\section*{Question: oxide precipitates seen by infrared tomography}

A laser beam of vacuum wavelength $\lambda=1550$~nm crosses a model silicon crystal as a thin sheet of light. A camera looks at the sheet along a direction at right angles both to the beam and to its electric field. Each oxide precipitate in the sheet appears as a separate bright point.

The following readings were made for this exercise and are rounded as data are.
\begin{itemize}
\item The differential cross-section of one precipitate in the camera direction is $D=(17.5\pm0.9)~\mathrm{nm^2\,sr^{-1}}$. It is the scattered power per unit solid angle divided by the incident irradiance, both taken inside the silicon.
\item The count is $n=412$ precipitates in a field of $200~\mathrm{\mu m}\times200~\mathrm{\mu m}$.
\item The thickness of the light sheet is $t=(20\pm1)~\mathrm{\mu m}$.
\end{itemize}
The $\pm$ values are standard uncertainties, rounding included. The errors of $D$, $n$ and $t$ are independent.

The refractive indices are assumed: $n_{\mathrm{Si}}=3.48$ for the crystal and $n_{\mathrm p}=1.45$ for the precipitate. Both media are non-magnetic and free of absorption. The precipitates are identical homogeneous spheres, each lit by the undisturbed beam. Indices, wavelength and field size carry no error in this model.

\begin{enumerate}
\item[(a)] Derive the scattering law of a sphere much smaller than the wavelength in silicon. [6]
\item[(b)] Obtain a first estimate of the precipitate radius $a$. [3]
\item[(c)] Correct the estimate for the finite size of the sphere. [7]
\item[(d)] Find the number density $N$ and the oxide volume fraction $f$. [2]
\item[(e)] Derive the uncertainties of $a$ and $f$. [5]
\item[(f)] Find the radius of an empty void that would give the same $D$. [3]
\end{enumerate}

\section*{Solution}

\subsection*{(a) Small-sphere law}

Let $k=2\pi n_{\mathrm{Si}}/\lambda$, $m=n_{\mathrm p}/n_{\mathrm{Si}}$ and $x=ka$. For $x\ll1$ and $mx\ll1$ the field near the sphere is that of a static problem with a uniform applied field $E_0$. Let $\vartheta$ be the polar angle from that field. The potentials are
\begin{equation}
\phi_{\mathrm{out}}=-E_0r\cos\vartheta+\frac{b\,a^3\cos\vartheta}{r^2},\qquad
\phi_{\mathrm{in}}=-E_{\mathrm i}\,r\cos\vartheta .
\end{equation}
The potential and the normal displacement are continuous at $r=a$. Since the ratio of permittivities is $m^2$, this gives
\begin{equation}
E_{\mathrm i}=E_0-b,\qquad m^2E_{\mathrm i}=E_0+2b .
\end{equation}
Eliminating $E_{\mathrm i}$ yields
\begin{equation}
b=K E_0,\qquad K=\frac{m^2-1}{m^2+2}. \qquad\text{[3]}
\end{equation}
The second term of $\phi_{\mathrm{out}}$ is the potential of a dipole of moment $4\pi\varepsilon_0n_{\mathrm{Si}}^2a^3KE_0$. An oscillating dipole of this moment radiates a far field of amplitude $k^2a^3|K|E_0\sin\chi/r$, where $\chi$ is the angle between the dipole and the direction of observation. Dividing the scattered power per solid angle by the incident irradiance gives
\begin{equation}
\frac{d\sigma}{d\Omega}=k^4a^6K^2\sin^2\chi . \qquad\text{[2]}
\end{equation}
Integration over all directions uses $2\pi\int_0^\pi\sin^3\chi\,d\chi=8\pi/3$, so that
\begin{equation}
\sigma=\frac{8\pi}{3}\left(\frac{2\pi n_{\mathrm{Si}}}{\lambda}\right)^4a^6
\left|\frac{m^2-1}{m^2+2}\right|^2 . \qquad\text{[1]}
\end{equation}

\subsection*{(b) First estimate of the radius}

The camera looks at right angles to the field, hence $\sin\chi=1$ and $D=k^4a^6K^2$. In dimensionless form $k^2D=K^2x^6$, which is solved by
\begin{equation}
x_0=\left(\frac{k^2D}{K^2}\right)^{1/6},\qquad a_0=\frac{x_0}{k}. \qquad\text{[1]}
\end{equation}
The assumed indices give $m=0.417$ and $K=-0.380$. The wavelength in the crystal is $\lambda/n_{\mathrm{Si}}=445$~nm. The reading of $D$ then gives
\begin{equation}
x_0=0.537,\qquad a_0=38.1~\mathrm{nm}. \qquad\text{[2]}
\end{equation}

\subsection*{(c) Correction for finite size}

Mie's theorem for a homogeneous sphere in a plane wave holds at any $x$. For an electric field perpendicular to the scattering plane it states
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{|S|^2}{k^2},\qquad
S=\sum_{l\ge1}\frac{2l+1}{l(l+1)}\left(a_l\pi_l+b_l\tau_l\right).
\end{equation}
Here $\pi_l=P_l'(\cos\theta)$ and $\tau_l=d(\sin\theta\,\pi_l)/d\theta$, where $\theta$ is the scattering angle. With time factor $e^{-i\omega t}$, $\psi_l(z)=z\,j_l(z)$ and $\xi_l(z)=z\,h_l^{(1)}(z)$, the electric coefficients are
\begin{equation}
a_l=\frac{m\psi_l(mx)\psi_l'(x)-\psi_l(x)\psi_l'(mx)}
{m\psi_l(mx)\xi_l'(x)-\xi_l(x)\psi_l'(mx)} ,
\end{equation}
and the magnetic ones are
\begin{equation}
b_l=\frac{\psi_l(mx)\psi_l'(x)-m\psi_l(x)\psi_l'(mx)}
{\psi_l(mx)\xi_l'(x)-m\xi_l(x)\psi_l'(mx)} .
\end{equation}
At $\theta=\pi/2$ one has $\pi_1=1$ and $\tau_1=\pi_2=0$, so the magnetic dipole and the electric quadrupole drop out. The next terms contain $b_2$ and $a_3$, both of order $x^7$, whereas $a_1$ is of order $x^3$. The electric dipole term therefore contains the whole relative correction of order $x^2$: [2]
\begin{equation}
k^2D=G(m,x)=\frac94|a_1|^2 .
\end{equation}

For $l=1$ write $\xi_1=\psi_1+i\eta_1$, with
\begin{equation}
\psi_1(z)=\frac{\sin z}{z}-\cos z,\qquad \eta_1(z)=-\frac{\cos z}{z}-\sin z .
\end{equation}
Then $a_1=U/(U+iW)$, where $U$ is the numerator of $a_1$ and $W$ is the same expression as its denominator with $\xi_1$ replaced by $\eta_1$. The expansions
\begin{equation}
\psi_1=\frac{z^2}{3}\left(1-\frac{z^2}{10}+\dots\right),\qquad
\eta_1=-\frac1z\left(1+\frac{z^2}{2}+\dots\right)
\end{equation}
and their derivatives give, to relative order $x^2$,
\begin{align}
U&=\frac{2m(m^2-1)x^3}{9}\left[1-\frac{m^2+1}{10}x^2\right],\\
W&=\frac{m(m^2+2)}{3}\left[1+\frac{(1-m^2)(10+m^2)}{10(m^2+2)}x^2\right].
\end{align}
In the quotient the two corrections combine to
\begin{equation}
\frac UW=\frac23Kx^3\left[1+\frac35\,\frac{m^2-2}{m^2+2}\,x^2+O(x^4)\right].
\end{equation}
Since $|a_1|^2=U^2/(U^2+W^2)$ differs from $U^2/W^2$ by a relative amount of order $x^6$,
\begin{equation}
k^2D=K^2x^6\left[1+\frac65\,\frac{m^2-2}{m^2+2}\,x^2+O(x^4)\right]. \qquad\text{[3]}
\end{equation}
The leading term is the law of part (a). At $x=x_0$ the correction term in the bracket equals $-0.291$. Its magnitude exceeds the relative uncertainty of $D$, which is $0.051$, so the radius has to be corrected.

Put $x=x_0(1+\delta)$. To first order the condition on $\delta$ is $6\delta+\frac65\frac{m^2-2}{m^2+2}x_0^2=0$, hence
\begin{equation}
a\simeq a_0\left[1+\frac15\,\frac{2-m^2}{2+m^2}\,x_0^2\right]=39.9~\mathrm{nm}.
\end{equation}
Numerical solution of $G(m,x)=k^2D$ with the full coefficient $a_1$ gives
\begin{equation}
x=0.564,\qquad a=40.0~\mathrm{nm}. \qquad\text{[2]}
\end{equation}
The two values agree within one per cent. Adding the $b_2$ and $a_3$ terms at this $x$ changes $D$ by a relative amount of $0.0010$, less than a tenth of the relative uncertainty of the reading.

Solving $G(m,x)=k^2D$ for the radius amounts to finding where the curve of the full electric dipole term meets the measured $D$. The differential cross-section in the camera direction is plotted against $a$ for oxide spheres, with $\lambda=1550$~nm, $n_{\mathrm{Si}}=3.48$ and $n_{\mathrm p}=1.45$ held fixed. The small-sphere law runs above the full dipole curve by a margin that grows with $a$, so it reaches the measured level already at $38.1$~nm instead of $40.0$~nm.

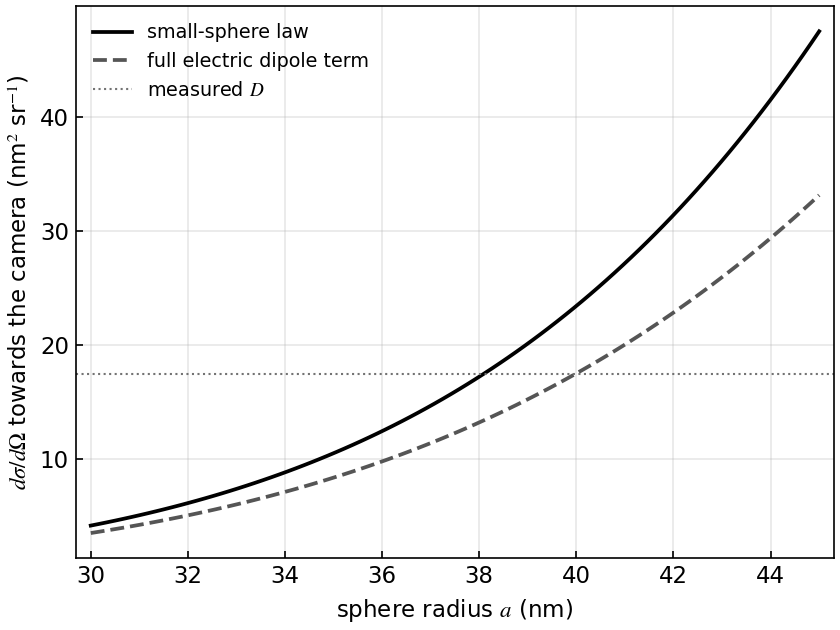

\subsection*{(d) Number density and oxide fraction}

Let $A$ be the area of the field. The sheet encloses a volume $At$, and each sphere has volume $4\pi a^3/3$. Therefore
\begin{equation}
N=\frac{n}{At}=5.15 \times 10^{8}~\mathrm{cm^{-3}},\qquad
f=\frac{4\pi}{3}Na^3 .
\end{equation}
The oxide fraction is $f=138$ parts per billion by volume. [2]

\subsection*{(e) Uncertainties}

Define the logarithmic slope of the signal at fixed $k$ and $m$,
\begin{equation}
s=\frac{\partial\ln G}{\partial\ln x}
=6+\frac{12}{5}\,\frac{m^2-2}{m^2+2}\,x^2+O(x^4).
\end{equation}
The small-sphere law alone has $s=6$. Differentiating the full $G$ at the solution gives $s=5.47$. A small error of the reading obeys $\delta D/D=s\,\delta a/a$, so
\begin{equation}
\frac{u(a)}{a}=\frac1s\,\frac{u(D)}{D},\qquad u(a)=0.38~\mathrm{nm}. \qquad\text{[2]}
\end{equation}
For the volume fraction, $\ln f=\ln n-\ln t+3\ln a+\text{const}$. The precipitates are taken to lie independently of one another at uniform mean density, so the count follows a Poisson law, and its variance is estimated by $n$. With independent errors,
\begin{equation}
\left(\frac{u(f)}{f}\right)^2=\frac1n+\left(\frac{u(t)}{t}\right)^2
+\left(\frac3s\,\frac{u(D)}{D}\right)^2 . \qquad\text{[2]}
\end{equation}
\begin{center}
\begin{tabular}{lc}
\hline
Source & Contribution to $u(f)/f$\\
\hline
Count $n$ & $4.9\,\%$\\
Sheet thickness $t$ & $5.0\,\%$\\
Signal $D$ & $2.8\,\%$\\
\hline
Root of the sum of squares & $7.6\,\%$\\
\hline
\end{tabular}
\end{center}
The errors of $a$ and $f$ are correlated, because both contain the error of $D$. The covariance of $\ln a$ and $\ln f$ is $3[u(a)/a]^2$, and the correlation coefficient is
\begin{equation}
\rho=\frac{3\,u(a)/a}{u(f)/f}=0.37. \qquad\text{[1]}
\end{equation}

\subsection*{(f) The void with the same signal}

An empty void has refractive index 1, hence $m_{\mathrm v}=1/n_{\mathrm{Si}}$ and $K_{\mathrm v}=-0.441$. Equal values of $D$ in the small-sphere law require $K_{\mathrm v}^2a_{\mathrm v}^6=K^2a^6$, so
\begin{equation}
\frac{a_{\mathrm v}}{a}=\left|\frac{K}{K_{\mathrm v}}\right|^{1/3}=0.952. \qquad\text{[2]}
\end{equation}
For $m<1$ the magnitude $|K|=(1-m^2)/(2+m^2)$ falls as $m$ rises. The void, with the lower index, thus needs the smaller radius. Solving $G(m_{\mathrm v},x)=k^2D$, which includes the finite-size correction, gives
\begin{equation}
a_{\mathrm v}=38.1~\mathrm{nm}. \qquad\text{[1]}
\end{equation}
One value of $D$ is thus compatible with two radii, and the inferred size depends on the identity assigned to the defect.

\subsection*{Results}

For oxide spheres with the assumed indices,
\begin{equation}
a=(40.0\pm0.4)~\mathrm{nm},\qquad
f=(138\pm10)~\text{parts per billion}.
\end{equation}